# Bethe's effective-range formula

**Lecturer:** Take a nonrelativistic particle of mass $m$ and energy $E=\tfrac12(\hbar k)^2/m$ in a real, energy-independent central potential $V(r)$. The potential is bounded and piecewise continuous, and it vanishes for $r>R$. With $U=(2/\hbar^2)\,mV$, the reduced s-wave function $u$, which is $r$ times the radial function, obeys

$$u''+\left[k^2-U(r)\right]u=0,\qquad u(0)=0, \tag{1}$$

with $u$ and $u'$ continuous. Beyond $R$ it is proportional to $\sin(kr+\delta_0)$, and this defines the phase shift $\delta_0$ modulo $\pi$. The partial-wave formula then gives the s-wave cross section

$$\sigma_0=\frac{4\pi}{k^2}\sin^2\delta_0=\frac{4\pi}{k^2+(k\cot\delta_0)^2}. \tag{2}$$

**Student:** So for each new energy I have to solve (1) again.

**Lecturer:** We shall show that the solution at zero energy fixes both the value of $k\cot\delta_0$ at threshold and its slope with respect to $k^2$.

## Problem 1. The function to expand

**Lecturer:** Show that $k\cot\delta_0$ has a power series in $k^2$ about zero, and find the condition this needs.

### Solution

**Student:** I doubt the claim. The outer wave contains $k$ itself. Why should there be no odd powers?

**Lecturer:** Start from the inside, where the equation contains $k^2$. Let $\phi_k$ be the solution of (1) with $\phi_k(0)=0$ and $\phi_k'(0)=1$. Integrating twice gives

$$\phi_k(r)=r+\int_0^r(r-s)\left[U(s)-k^2\right]\phi_k(s)\,ds .$$

Iterate this, starting from $r$. The $n$th correction is a polynomial in $k^2$. If $M$ is an upper bound on $|U-k^2|$, its modulus is at most $M^nr^{2n+1}/(2n+1)!$. The series therefore converges uniformly for $0\le r\le R$ and for $k^2$ in any bounded region of the complex plane. By Weierstrass's theorem, $\phi_k(r)$ is an entire function of $k^2$. So is its derivative, $\phi_k'(r)=1+\int_0^r(U-k^2)\phi_k\,ds$.

**Student:** You still have to match it to sines and cosines of $kr$.

**Lecturer:** Write the outer solution as

$$\phi_k(r)=A\cos kr+B\,\frac{\sin kr}{k},\qquad r\ge R .$$

Continuity of value and slope at $R$ gives

$$A=\phi_k(R)\cos kR-\phi_k'(R)\,\frac{\sin kR}{k},\qquad B=\phi_k'(R)\cos kR+k\,\phi_k(R)\sin kR. \tag{3}$$

The functions $\cos kR$, $(\sin kR)/k$ and $k\sin kR$ are all entire in $k^2$, so $A$ and $B$ are too. Comparison with $C\sin(kr+\delta_0)$ gives $A=C\sin\delta_0$ and $B=kC\cos\delta_0$. Hence

$$F(k^2)\equiv k\cot\delta_0=\frac{B(k^2)}{A(k^2)}. \tag{4}$$

**Student:** A ratio of entire functions can have poles.

**Lecturer:** That is the condition we were looking for. We take $A(0)\ne0$ as a premise, and then $F$ is analytic in $k^2$ near zero. We also take $B(0)\neq0$, and define the scattering length $a$, finite and nonzero, with the sign convention

$$F(0)=-\frac1a .$$

At zero energy the outer solution is $A(0)+B(0)\,r=A(0)(1-r/a)$. Thus $a$ is the point where this straight line, extended if necessary, crosses the axis.

## Problem 2. The comparison function

**Lecturer:** At an energy where $A\neq0$, construct a free solution that agrees with the scattering solution beyond $R$ and has $F$ as its slope at the origin.

### Solution

**Student:** I can divide by $A$. Then $u_k=\phi_k/A$ solves (1), and for $r\ge R$ it equals

$$v_k(r)=\cos kr+F(k^2)\,\frac{\sin kr}{k}=\frac{\sin(kr+\delta_0)}{\sin\delta_0}. \tag{5}$$

But that holds outside the potential. At the origin the wave function is zero, and this expression is not.

**Lecturer:** Define $v_k$ by (5) for all $r\ge0$. It is an auxiliary function, and it need not meet the boundary condition of the wave function. It obeys $v_k''+k^2v_k=0$, and we have

$$u_k(0)=0,\qquad v_k(0)=1,\qquad v_k'(0)=F(k^2),\qquad u_k=v_k\ \text{ for } r\ge R. \tag{6}$$

**Student:** I still distrust the normalisation. Since $k\cot\delta_0$ has a finite limit, $\sin\delta_0$ goes to zero with $k$, and you are dividing by it.

**Lecturer:** The numerator goes to zero as well. Use the first form in (5), in which $\cos kr\to1$, $(\sin kr)/k\to r$ and $F\to-1/a$. The limit is

$$v_0(r)=1-\frac ra .$$

Likewise $u_k$ tends to $u_0=\phi_0/A(0)$, the zero-energy solution that vanishes at the origin and joins $v_0$ at $R$. This matching fixes the amplitude of $u_0$, so no free constant remains.

## Problem 3. Two energies

**Lecturer:** Let $u_1,v_1,F_1$ belong to the wave number $k_1$, and $u_2,v_2,F_2$ to $k_2$, with $A\ne0$ at both. Express $F_2-F_1$ as an integral in which $U$ does not appear.

### Solution

**Student:** How can the potential drop out, when it causes the scattering?

**Lecturer:** Form the Wronskian $W_u=u_1u_2'-u_2u_1'$ and differentiate it.

**Student:** The products of first derivatives cancel. Using (1) for the second derivatives, I get

$$W_u'=u_1\,(U-k_2^2)\,u_2-u_2\,(U-k_1^2)\,u_1=(k_1^2-k_2^2)\,u_1u_2 .$$

So $U$ cancels because it is the same at both energies.

**Lecturer:** That is where the premise of energy independence enters. The same calculation with $U=0$ applies to $W_v=v_1v_2'-v_2v_1'$ and gives

$$W_v'=(k_1^2-k_2^2)\,v_1v_2 .$$

Now integrate both from $0$ to $R$. By (6), the values at the origin are $W_u(0)=0$ and $W_v(0)=F_2-F_1$. Therefore

$$W_u(R)=(k_1^2-k_2^2)\int_0^Ru_1u_2\,dr,$$

$$W_v(R)-(F_2-F_1)=(k_1^2-k_2^2)\int_0^Rv_1v_2\,dr .$$

**Student:** That leaves two boundary terms at $R$ that I do not know.

**Lecturer:** They are equal, because each $u$ has the same value and slope there as its $v$. Subtract the second equation from the first:

$$F_2-F_1=(k_2^2-k_1^2)\int_0^R\left(v_1v_2-u_1u_2\right)dr. \tag{7}$$

No expansion has been made, so (7) holds however far apart the two energies are. The potential acts through the functions under the integral.

**Student:** The radius is not unique, though. If $U$ vanishes beyond $R$, it also vanishes beyond $2R$. Would I get another answer?

**Lecturer:** The integrand is zero for $r>R$, so any larger upper limit gives the same value. We may write infinity, provided the difference is formed before integrating.

## Problem 4. The effective-range formula

**Lecturer:** Use (7) to find $k\cot\delta_0$ through order $k^2$. Establish the order of the remainder, and give the cross section.

### Solution

**Student:** I put $k_1=0$ and $k_2=k$. Then

$$k\cot\delta_0=-\frac1a+k^2\int_0^R\left(v_0v_k-u_0u_k\right)dr .$$

This looks circular. To evaluate the right side I need $u_k$ and $v_k$, and those already contain the phase shift.

**Lecturer:** Replace them by $u_0$ and $v_0$ under the integral.

**Student:** They differ from $u_0$ and $v_0$ at order $k^2$, the very order you want to keep.

**Lecturer:** They do, but the integral already has a factor $k^2$ in front. By Problem 1, $\phi_k$, $1/A$ and $F$ are analytic in $k^2$ near zero. Hence $u_k=u_0+O(k^2)$ and $v_k=v_0+O(k^2)$, uniformly on $0\le r\le R$. That interval is finite, so the replacement changes the integral by $O(k^2)$ and the right side by $O(k^4)$. We obtain Bethe's effective-range formula,

$$\boxed{\,k\cot\delta_0=-\frac1a+\frac12r_0k^2+O(k^4)\,} \tag{8}$$

with the effective range

$$\boxed{\,r_0=2\int_0^\infty\left(v_0^2-u_0^2\right)dr,\qquad v_0=1-\frac ra\,} \tag{9}$$

Both $a$ and $r_0$ come from one solution of (1), the one at zero energy.

**Student:** Then two quite different potentials could give the same scattering.

**Lecturer:** If they meet our premises and share $a$ and $r_0$, their values of $k\cot\delta_0$ agree through order $k^2$. Inserting the two terms of (8) in (2) gives the approximation

$$\sigma_{\rm B}=\frac{4\pi}{k^2+\left(-1/a+\tfrac12r_0k^2\right)^2}. \tag{10}$$

**Student:** There is a $k^2$ in that denominator even without $r_0$. Is the new term not of higher order?

**Lecturer:** Expand the square. Its cross term is $-r_0k^2/a$, of the same order as that $k^2$. Thus

$$\sigma_0=4\pi a^2\left[1-a(a-r_0)k^2+O(k^4)\right]. \tag{11}$$

The scattering length fixes the threshold value $4\pi a^2$, and the initial slope with energy needs $r_0$ as well.

## Problem 5. The square well

**Lecturer:** Let $V=-V_0$ for $r<R$, with $V_0>0$. Write $K_0=\sqrt{(2/\hbar^2)\,mV_0}$ and $x=K_0R$, and suppose that $\cos x\ne0$ and $\tan x\ne x$. Find $a$, find $r_0$ from (9), and obtain $k\cot\delta_0$ by direct matching for comparison.

### Solution

**Student:** Inside, $u_0$ is a multiple of $\sin K_0r$. Its slope at $R$ must be that of $v_0$, namely $-1/a$, so

$$u_0(r)=-\frac{\sin K_0r}{aK_0\cos x},\qquad r\le R .$$

Its value at $R$ must be $1-R/a$. That requires $\tan x=K_0(R-a)$, or

$$a=R\left(1-\frac{\tan x}{x}\right). \tag{12}$$

The two conditions on $x$ make this finite and nonzero.

**Lecturer:** Now take the two integrals separately over the interior. The first is

$$\int_0^Rv_0^2\,dr=R-\frac{R^2}{a}+\frac{R^3}{3a^2}.$$

For the second, use $\int_0^R\sin^2K_0r\,dr=\tfrac12\left[R-(\sin x\cos x)/K_0\right]$ and then eliminate $\tan x$:

$$\int_0^Ru_0^2\,dr=\frac{R(1+\tan^2x)-(\tan x)/K_0}{2a^2K_0^2}=\frac R2\left(1-\frac Ra\right)^2+\frac{1}{2aK_0^2}.$$

In twice the difference the terms in $R^2/a$ cancel, which leaves

$$r_0=R-\frac{R^3}{3a^2}-\frac{1}{aK_0^2}. \tag{13}$$

**Student:** You call that a range, but nothing keeps it positive.

**Lecturer:** Correct: (9) integrates a difference of squares. When $|a|$ grows without bound, as $x$ approaches $\pi/2$, (13) gives $r_0\to R$, the radius of the well. When $x$ approaches a positive root of $\tan x=x$, the scattering length goes to zero, and the term $-R^3/3a^2$ drives $r_0$ to $-\infty$. For this well (3) gives $A(0)=-a\cos x$, so that limit is the case $A(0)=0$ which we excluded.

**Student:** And the comparison, without any Wronskian?

**Lecturer:** At finite energy the interior solution is $\phi_k=(\sin Kr)/K$, with $K=\sqrt{K_0^2+k^2}$. Equations (3) and (4) give

$$k\cot\delta_0=\frac{K\cos KR\,\cos kR+k\sin KR\,\sin kR}{\sin KR\,\cos kR-(K/k)\cos KR\,\sin kR}. \tag{14}$$

This contains all orders in $k^2$, so we can measure the remainder in (8) against it.

## Problem 6. The premise of finite range

**Student:** Before we put in an atom, I object to the cutoff. The field of an electron falls as $1/r^2$. A polarisable target acquires a dipole proportional to that field, so the interaction energy goes as $-1/r^4$. Since (9) runs to infinity, why not keep such a tail?

**Lecturer:** Make that the problem. Let $U=-\beta^2/r^4$ for $r>R$, where $\beta$ is a positive length. Suppose that $u_0$ approaches $1-r/a$ at large $r$, with $a$ finite and nonzero. Decide whether the integral in (9) converges.

### Solution

**Student:** Outside, the zero-energy equation is $u_0''+\beta^2u_0/r^4=0$. Differentiating twice shows that $r\sin(\beta/r)$ and $r\cos(\beta/r)$ both solve it. The combination with the required asymptote is

$$u_0=\frac r\beta\sin\frac\beta r-\frac ra\cos\frac\beta r=1-\frac ra+\frac{\beta^2}{2ar}+O(r^{-2}).$$

So $v_0-u_0$ goes to zero. That seems to be enough.

**Lecturer:** The integrand is $(v_0-u_0)(v_0+u_0)$. The first factor behaves as $-\beta^2/(2ar)$, but the second grows as $-2r/a$. Their product has the limit

$$\lim_{r\to\infty}\left(v_0^2-u_0^2\right)=\frac{\beta^2}{a^2}.$$

The integral therefore diverges linearly with its upper limit.

**Student:** Even for a very weak tail?

**Lecturer:** For any $\beta>0$. With such a tail, (9) defines no finite effective range. To apply (8) and (9) as we have proved them, we shall represent the atom by a potential of finite range, and that choice is part of the model.

## Problem 7. Electron–hydrogen singlet scattering below 1 eV

**Lecturer:** An electron meets a hydrogen atom in its ground state. Hold the proton fixed, so that $m$ is the electron mass, and take the interactions to be electrostatic and independent of spin. The total spin of the two electrons is then conserved, and we select the singlet, of total spin zero. Model the atom in this channel by a square well with an assumed radius of 3 $a_0$ and an assumed depth of 6 eV, where $a_0$ is the Bohr radius. Find $a$ and $r_0$. Then compute the s-wave phase shift and cross section below 1 eV, and compare them with direct matching.

### Solution

**Student:** The atom has excited states. Why may I use a single radial equation?

**Lecturer:** The Bohr levels are $-E_{\rm h}/2n^2$, with $E_{\rm h}=\hbar^2/(ma_0^2)$ and $n$ the principal quantum number. The first excitation costs $3E_{\rm h}/8$, which is 10.2 eV. Below 1 eV no excitation channel is open, and one real phase shift describes the singlet s wave.

**Student:** But the electrons are identical, and a singlet has a symmetric spatial wave function. Your well shows no exchange, and it has no polarisation tail.

**Lecturer:** We assume that one local, energy-independent well stands for the whole singlet interaction, exchange included, and that nothing acts beyond $R$. The numbers that follow belong to this model, and are not values for the real atom.

**Student:** Then $K_0a_0$ = 0.664 and $x$ = 1.99. That lies between $\pi/2$ and $\pi$, so $\tan x$ is negative, and (12) gives a scattering length larger than the radius: $a$ = 6.36 $a_0$. Over the interior, the integral of $v_0^2$ is 1.807 $a_0$ and that of $u_0^2$ is 0.597 $a_0$. Twice their difference is $r_0$ = 2.42 $a_0$, in agreement with (13). The threshold cross section $4\pi a^2$ is 508 $a_0^2$, or 1.42 $\mathrm{nm}^2$.

**Lecturer:** For finite energy use $ka_0=\sqrt{2E/E_{\rm h}}$, and choose the phase shift between $0$ and $\pi$. The columns marked "Bethe" use the two terms of (8), and for the cross section (10). Those marked "direct" use (14) and (2). The last column drops $r_0$ from (10), which leaves $4\pi a^2/(1+k^2a^2)$.

| $E$ (eV) | $ka_0$ | $\delta_0$, Bethe (rad) | $\delta_0$, direct (rad) | $\sigma_0/a_0^2$, Bethe | $\sigma_0/a_0^2$, direct | $\sigma_0/a_0^2$, without $r_0$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.0857 | 2.618 | 2.618 | 428.0 | 428.2 | 391.7 |
| 0.3 | 0.148 | 2.292 | 2.291 | 321.4 | 322.1 | 268.6 |
| 0.6 | 0.210 | 2.030 | 2.026 | 228.9 | 230.0 | 182.6 |
| 0.9 | 0.257 | 1.862 | 1.853 | 174.3 | 175.3 | 138.3 |

**Student:** In the last row $ka$ is 1.64, larger than one. The two terms in the bracket of (11) add up to −0.66, a negative cross section. How can a low-energy expansion survive there?

**Lecturer:** Equation (11) makes a second expansion, that of the reciprocal of the denominator. Equation (10) keeps the denominator whole, and its error comes from the remainder in (8). Subtract the two terms of (8) from (14) and divide by $k^4$.

**Student:** I get 0.60 $a_0^3$ in the first row and 0.61 $a_0^3$ in the last, while $k^4$ grows by a factor of 81. So the remainder does follow $k^4$ to within a fifth over this interval. And in all four rows the Bethe cross section is within one percent of the direct one. But why is the last column lower?

**Lecturer:** Here $a$ and $r_0$ are both positive, and $r_0k^2/2$ stays below $1/a$ in the table. The effective-range term cancels part of $-1/a$, which reduces the denominator of (10) and raises the cross section. At 0.9 eV, leaving it out puts the cross section 21 percent below the direct value. Keeping it reduces the shortfall to 0.56 percent.

Keeping the effective-range term in the denominator of (10) corrects the cross section across the interval, as the figure shows up to 1 eV for our well of radius 3 $a_0$ and depth 6 eV. All three curves start from $4\pi a^2$ = 508 $a_0^2$, but the one without $r_0$ starts with too steep a slope and stays below the other two. The Bethe curve, built from the zero-energy solution alone, can hardly be told from the result of direct matching.

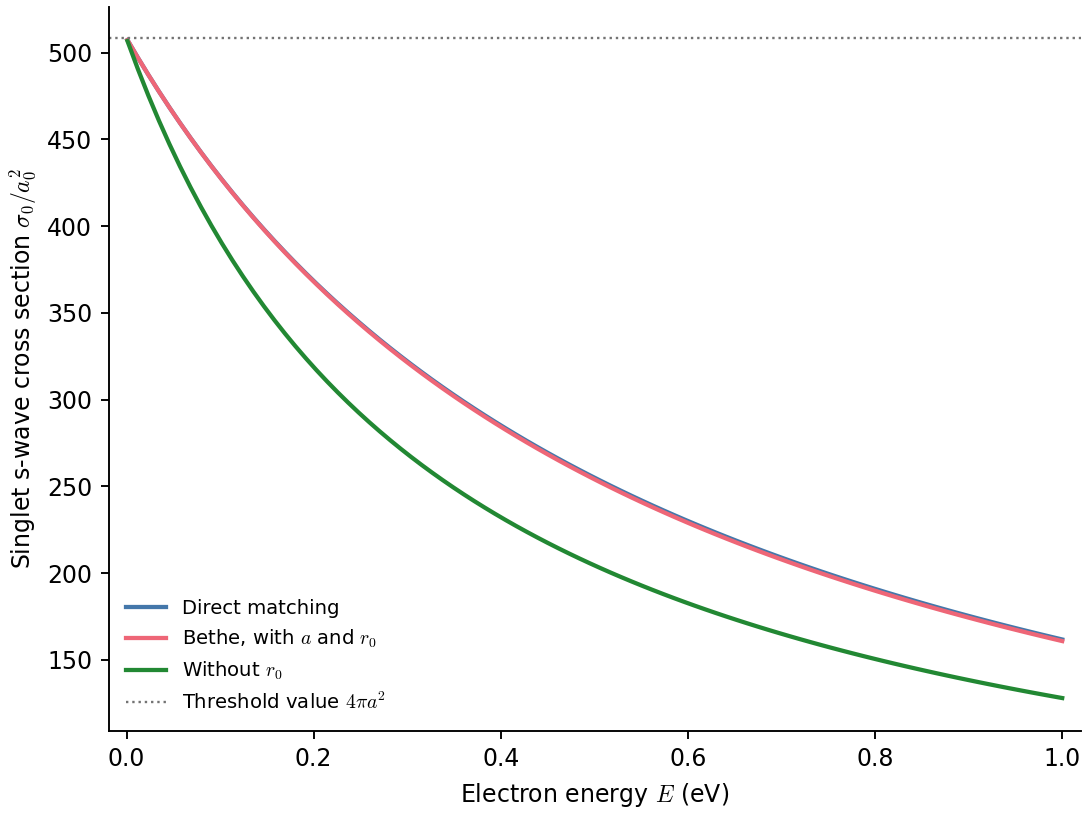

**Student:** Is that the cross section for an unpolarised beam?

**Lecturer:** It is the cross section for a pure singlet. With unpolarised electrons and atoms the four spin states are equally probable, and one of them is the singlet, so its s wave contributes $\sigma_0/4$. From $a$ = 6.36 $a_0$ and $r_0$ = 2.42 $a_0$, both obtained at zero energy, the model's singlet contribution falls from 127 $a_0^2$ at threshold to 43.6 $a_0^2$ at 0.9 eV.